Bethe stopping from the generalised oscillator-strength sum rule: 5 MeV protons in a model of copper

PROBLEM

Protons (charge number Z₁ = 1, mass M) of kinetic energy T₀ = 5 MeV enter a copper layer of thickness t = 20 μm at normal incidence. Copper has atomic number Z₂ = 29 and atomic mass M₂ = 63.546 amu. The layer is represented by a model of independent, randomly oriented atoms with an assumed number density N = 8.5 × 10²² cm⁻³ and an assumed mean excitation energy I = 320 eV. All numerical results belong to this model.

Conventions and constants. The electron mass is m and the projectile speed is v. The symbol e² stands for the square of the elementary charge divided by 4πε₀, so that e² = 1.440 eV nm and e²/ħ = 2.188 × 10⁶ m/s. Further, mc² = 511.0 keV, c = 2.998 × 10⁸ m/s, M/m = 1836.2 and 1 amu = 1.661 × 10⁻²⁴ g. The atom has the ground state |0⟩ and excited states |n⟩ with excitation energies Eₙ. Sums over n include the continuum. If σₙ is the cross-section for exciting |n⟩, the electronic stopping cross-section per atom is Sₑ = Σₙ Eₙσₙ, and the mean energy loss per unit path is NSₑ.

Premises.

P1. The projectile is a point charge of fixed Z₁, and all motion is non-relativistic.

P2. The interaction of projectile and atom is treated in first Born approximation, with Z₁e²/(ħv) ≪ 1.

P3. The projectile is heavy. The target nucleus is held fixed, and the limits of the momentum transfer are taken for M → ∞ at fixed v.

P4. The projectile is fast. Its speed is large compared with the speeds of the bound electrons and with aEₙ/ħ, where a is the size of the electron orbits and Eₙ is any excitation energy that carries appreciable dipole strength.

Tasks.

(a) Express Sₑ through the generalised oscillator strengths of the atom.

(b) Prove that these strengths add up to Z₂ at every momentum transfer.

(c) Derive the Bethe formula, together with the definition of I.

(d) Evaluate Sₑ, NSₑ and the mass stopping power at T₀.

(e) Find the exit energy for continuous electronic slowing down along a straight path.

(f) For an atom made of harmonically bound electrons with the same I, evaluate the result of (a) without P4 and compare it with the Bethe formula.

SOLUTION

(a) Born cross-section and generalised oscillator strength

With the projectile at R, the nucleus at the origin and the electrons at rⱼ (j = 1, …, Z₂), the interaction is

V = Z₁e² [Z₂/|R| − Σⱼ 1/|R − rⱼ|].

The projectile wave vector changes from k to k′. The atom receives the momentum ħq, where q = k − k′, and ħk = Mv. The Born amplitude contains the Fourier transform of V with respect to R. For a single Coulomb term,

∫ exp(iq·R)/|R − rⱼ| d³R = (4π/q²) exp(iq·rⱼ).

The nuclear term contains no electron coordinate, so its matrix element between |0⟩ and an excited state vanishes by orthogonality. The electronic terms give −(4πZ₁e²/q²)Fₙ, with

Fₙ = ⟨n|A|0⟩,   A = Σⱼ exp(iq·rⱼ).

By P2 the cross-section per solid angle is

dσₙ/dΩ = (k′/k) [M/(2πħ²)]² (4πZ₁e²/q²)² |Fₙ|².   (1)

From here on |Fₙ|² is averaged over the orientations of the atom, which makes it a function of the magnitude of q. For the scattering angle θ we have q² = k² + k′² − 2kk′ cos θ, and hence dΩ = 2π sin θ dθ = 2πq dq/(kk′). Substitution in (1) removes k′ and M:

dσₙ = [8πZ₁²e⁴/(ħ²v²)] |Fₙ|² dq/q³.

Introduce Q = ħ²q²/(2m), the energy that a free electron at rest would take up with the momentum ħq. Then dq/q³ = ħ² dQ/(4mQ²), and

dσₙ = [2πZ₁²e⁴/(mv²)] |Fₙ|² dQ/Q².

The generalised oscillator strength is defined as the dimensionless quantity

fₙ(Q) = (Eₙ/Q) |Fₙ|².   (2)

The range of Q follows from energy conservation:

Eₙ = ħ²(k² − k′²)/(2M) = ħq·v − ħ²q²/(2M).

By P3 the last term drops out, and the largest transfer, q = k + k′, moves to infinity. A state can therefore be excited if Eₙ ≤ ħqv. With the abbreviation W = 2mv² this condition reads

Q ≥ Eₙ²/W.   (3)

Multiplying dσₙ by Eₙ, integrating and summing gives

Sₑ = [2πZ₁²e⁴/(mv²)] Σₙ ∫ fₙ(Q) dQ/Q,   (4)

where each integral runs from Eₙ²/W to ∞.

(b) The sum rule

The atomic Hamiltonian is H = Σⱼ pⱼ²/(2m) + U, where U depends on the electron positions and so commutes with A. Since pⱼ exp(iq·rⱼ) = exp(iq·rⱼ)(pⱼ + ħq),

[H, A] = Σⱼ exp(iq·rⱼ) (Q + ħq·pⱼ/m).   (5)

In the commutator of A† with (5), terms belonging to different electrons commute. For one and the same electron,

[exp(−iq·rⱼ), q·pⱼ] = ħq² exp(−iq·rⱼ).

Each electron thus contributes ħ²q²/m = 2Q, and

[A†, [H, A]] = 2Z₂Q.

Now take the ground-state expectation value of the double commutator and insert a complete set of eigenstates of H:

Σₙ Eₙ (|⟨n|A|0⟩|² + |⟨n|A†|0⟩|²) = 2Z₂Q.

The operator A† is A with q reversed, so the two terms are equal after the average over orientations. Division by 2Q and use of (2) give the Bethe sum rule,

Σₙ fₙ(Q) = Z₂ for every Q.   (6)

For qa ≪ 1, expand exp(iq·rⱼ) as 1 + iqxⱼ, with x along q. The constant has no matrix element to an excited state, and (2) becomes the dipole oscillator strength

fₙ(0) = (2mEₙ/ħ²) |⟨n|Σⱼ xⱼ|0⟩|².

These strengths also add up to Z₂, as the limit Q → 0 of (6).

(c) The Bethe formula

The lower limit in (4) depends on n, so the sum cannot be taken under the integral over the whole range. Split the range at a value Q₁ that satisfies

Eₙ²/W ≪ Q₁ ≪ ħ²/(2ma²)

for the states that carry the dipole strength. The ratio of the left member to the right member is [aEₙ/(ħv)]², so P4 ensures that such a Q₁ exists.

Small transfers, Q < Q₁. Here qa ≪ 1, and fₙ(Q) is replaced by fₙ(0). The contribution to the sum in (4) is

Σₙ fₙ(0) ln(Q₁W/Eₙ²) = Z₂ ln(Q₁W/I²),

where the mean excitation energy is defined by

ln I = (1/Z₂) Σₙ fₙ(0) ln Eₙ,   (7)

with I and Eₙ in the same unit. Thus ln I is the average of ln Eₙ weighted with the dipole oscillator strengths.

Large transfers, Q > Q₁. At Q₁, condition (3) already admits the states that carry the strength. As Q grows, the strength moves to higher excitation energies. According to (5), an electron with velocity component w along q gains the energy Q + ħqw. This gain does not exceed ħqv as long as

ħq ≤ 2m(v − w), that is, Q ≤ 2m(v − w)².

By P4 we drop w beside v, and the bound becomes Q ≤ W. Below W the whole strength is then accessible and (6) applies, while above W the strength lies at forbidden energies. The contribution is

Z₂ ∫ dQ/Q (from Q₁ to W) = Z₂ ln(W/Q₁).

In the sum of the two contributions Q₁ cancels:

Z₂ ln(Q₁W/I²) + Z₂ ln(W/Q₁) = 2Z₂ ln(W/I).

Inserting this in (4) gives, under P1 to P4,

Sₑ = [4πZ₁²e⁴Z₂/(mv²)] L,   L = ln(2mv²/I).   (8)

The factor L is called the stopping number. The mass in (8) is that of the electron, and the projectile enters through its charge and its speed.

(d) Numerical values at T₀

From T₀ = Mv²/2,

mv² = 2T₀/(M/m) = 2 × 5 MeV/1836.2 = 5446 eV,

W = 10892 eV,   v = c √(mv²/mc²) = 3.09 × 10⁷ m/s.

The small parameters of P1 and P2 are

(v/c)² = 0.0107,   Z₁e²/(ħv) = 0.0707.

P4 concerns the individual electrons and does not follow from the value of I. A hydrogen-like 1s electron bound to the charge number Z₂ has, by the virial theorem, the root-mean-square speed Z₂e²/ħ = 2.05 v and would not satisfy it. P4 is therefore an assumption of the model, and part (f) determines its effect for one definite spectrum.

The argument of the logarithm and the stopping number are

u₀ = W/I = 10892 eV/320 eV = 34.04,   L = ln u₀ = 3.527.

With Z₁ = 1, the prefactor in (8) is

4π × (1.440 eV nm)² × 29/(5446 eV) = 0.1387 eV nm².

The stopping cross-section is therefore

Sₑ = 0.1387 eV nm² × 3.527 = 0.489 eV nm² = 4.89 × 10⁻¹⁵ eV cm².

The energy loss per unit path is

NSₑ = 85 nm⁻³ × 0.489 eV nm² = 41.6 eV/nm = 41.6 keV/μm.

Dividing by the mass density NM₂ gives the mass stopping power, from which the assumed N cancels:

Sₑ/M₂ = 4.89 × 10⁻¹⁵ eV cm²/(1.06 × 10⁻²² g) = 46.4 MeV cm²/g.

(e) Exit energy

At depth z the kinetic energy T obeys dT/dz = −NSₑ(T). Use the variable u = 2mv²/I = 4mT/(MI), in terms of which

T = MIu/(4m),   Sₑ = (8πZ₁²e⁴Z₂/I) (ln u)/u.

The equation of slowing down separates:

dz = −z₀ u du/ln u,   z₀ = (M/m) I²/(32πNZ₁²e⁴Z₂).

The exponential integral Ei(s) has the derivative exp(s)/s. The derivative of Ei(2 ln u) with respect to u is therefore u/ln u. Integration from the entrance value u₀ to the exit value u₁ gives

t = z₀ [Ei(2 ln u₀) − Ei(2 ln u₁)].   (9)

The length scale is

z₀ = 1836.2 × (320 eV)²/[32π × 85 nm⁻³ × (1.440 eV nm)² × 29] = 365.9 nm.

Hence t/z₀ = 54.66. With Ei(2 ln u₀) = 200.33, equation (9) requires Ei(2 ln u₁) = 145.67. The function increases monotonically for u > 1, so there is a single root in that range, u₁ = 27.98. The exit energy and the energy lost are

T₁ = T₀u₁/u₀ = 4.11 MeV,   T₀ − T₁ = 889 keV.

Holding the stopping at its entrance value would give NSₑt = 832 keV. The integrated loss is larger because the derivative of (ln u)/u, which is (1 − ln u)/u², is negative for ln u > 1. This condition holds throughout the layer, so the stopping rises as the proton slows down.

(f) The Born result for harmonically bound electrons

Let the atom consist of Z₂ independent, distinguishable electrons, each in the ground state of an isotropic oscillator with quantum ħω. The operator exp(iqx) displaces the momentum of an electron by ħq. It turns the ground state into a coherent state with the mean number of quanta y = Q/(ħω). The probability of n quanta, with Eₙ = nħω, is then the Poisson weight exp(−y) yⁿ/n!.

Excitations of different electrons lead to orthogonal final states, so their contributions add. By (2), the strength of level n is

fₙ = Z₂ exp(−y) yⁿ⁻¹/(n − 1)!,   n = 1, 2, …

The exponential series gives Σₙ fₙ = Z₂ for every y, in agreement with (6). As y → 0 the whole strength goes into n = 1, so (7) gives I = ħω. We accordingly set ħω = 320 eV.

Condition (3) becomes y ≥ n²/u. Equation (4) then takes the form of (8), with L replaced by

L_osc = (1/2) Σₙ Γ(n − 1, n²/u)/(n − 1)!.   (10)

Here Γ(s, b) is the integral of exp(−y) y^(s − 1) over y from b to ∞, and the sum starts at n = 1. Premise P4 has not been used in (10). Numerical summation gives:

At T = 5 MeV:   u = 34.04,   L = 3.527,   L_osc = 3.423,   L − L_osc = 0.105.

At T = 10 MeV:   u = 68.08,   L = 4.221,   L_osc = 4.173,   L − L_osc = 0.047.

At T₀ the oscillator atom has the Born stopping cross-section

Sₑ = 0.1387 eV nm² × 3.423 = 4.75 × 10⁻¹⁵ eV cm².

This lies 3.0 % below the Bethe value of 4.89 × 10⁻¹⁵ eV cm² for the same I. At twice the energy the difference falls to 1.1 %.

The proton energy T is varied in the figure, which compares the Bethe stopping number L of (8) with the Born sum L_osc of (10) at fixed I = ħω = 320 eV. At high energies L_osc approaches L from below, while at low energies P4 fails and the two differ markedly. The Bethe logarithm turns negative below u = 1, that is, below T = 0.15 MeV, whereas L_osc remains positive.

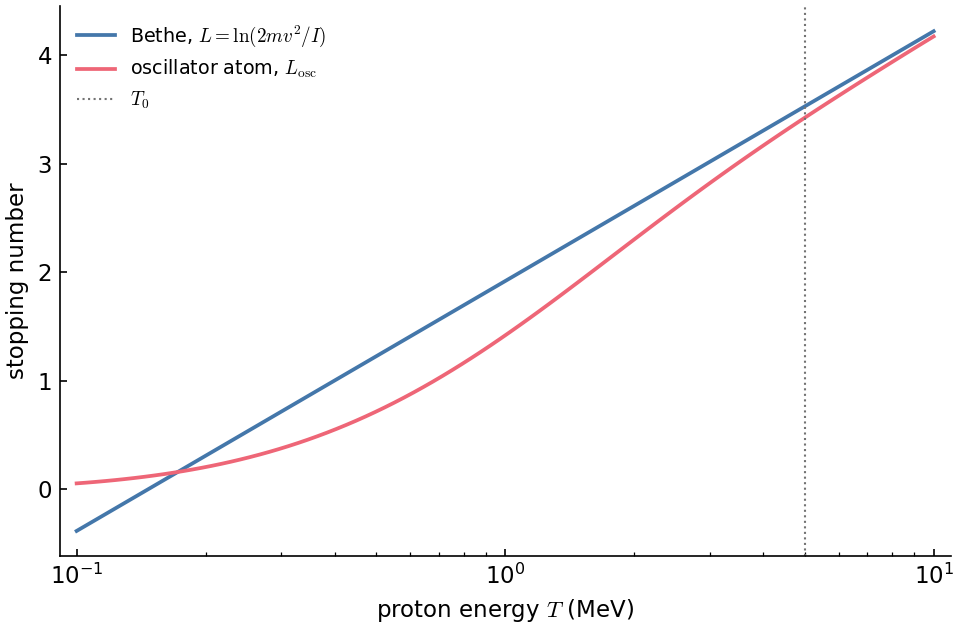

